# Scaling the plane-wave cutoff with sphere radius

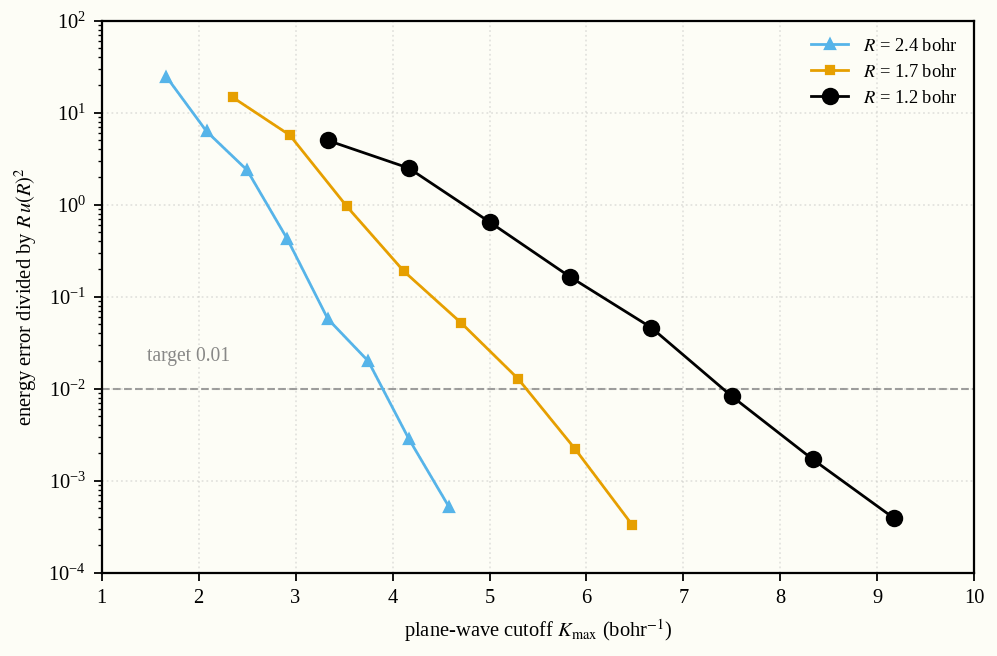

A model atom's d state is computed with augmented plane waves: atomic solutions inside a sphere of radius $R$, plane waves outside.

**Derivation.** Let $u(R)$ be the state's radial amplitude at the surface, and set $r=Rs$. If the outer tail is approximately a power law, it becomes $u(R)s^{-3}$. The waves supply spherical Bessel functions $j_2(Kr)=j_2(KRs)$, so the misfit is $\eta=u(R)\,h(s)$, with $h$ fixed by $RK_{\max}$. The energy error $\delta E$ is quadratic in $\eta$; volume contributes $R^3$ and the two gradients $R^{-2}$:

$$\frac{\delta E}{R\,u(R)^2}\approx F(RK_{\max}).$$

This assumes that the remaining dependence of $F$ on $R$, including the sphere interior's contribution, is weak.

**Test.** Equal heights should then occur at $K_{\max}=c/R$. Find where the black line meets the dashed one and multiply by 1.2 bohr: $c\approx8.9$. This predicts crossings at 5.2 bohr⁻¹ for orange and 3.7 bohr⁻¹ for blue. Both drawn crossings lie to the right, by at most about 0.2 bohr⁻¹. At this height the cutoffs follow $1/R$ to roughly 5%. The errors themselves agree less well: the leftmost points all have $RK_{\max}=4$ but heights from 5 to 25, so $F$ still depends on $R$.

**New case.** Take $R=2.0$ bohr for the same atom. The orange and blue crossings give $c\approx9.1$ and 9.4, so interpolate: $K_{\max}\approx9.25/2.0\approx4.6$ bohr⁻¹ should reach the same scaled error.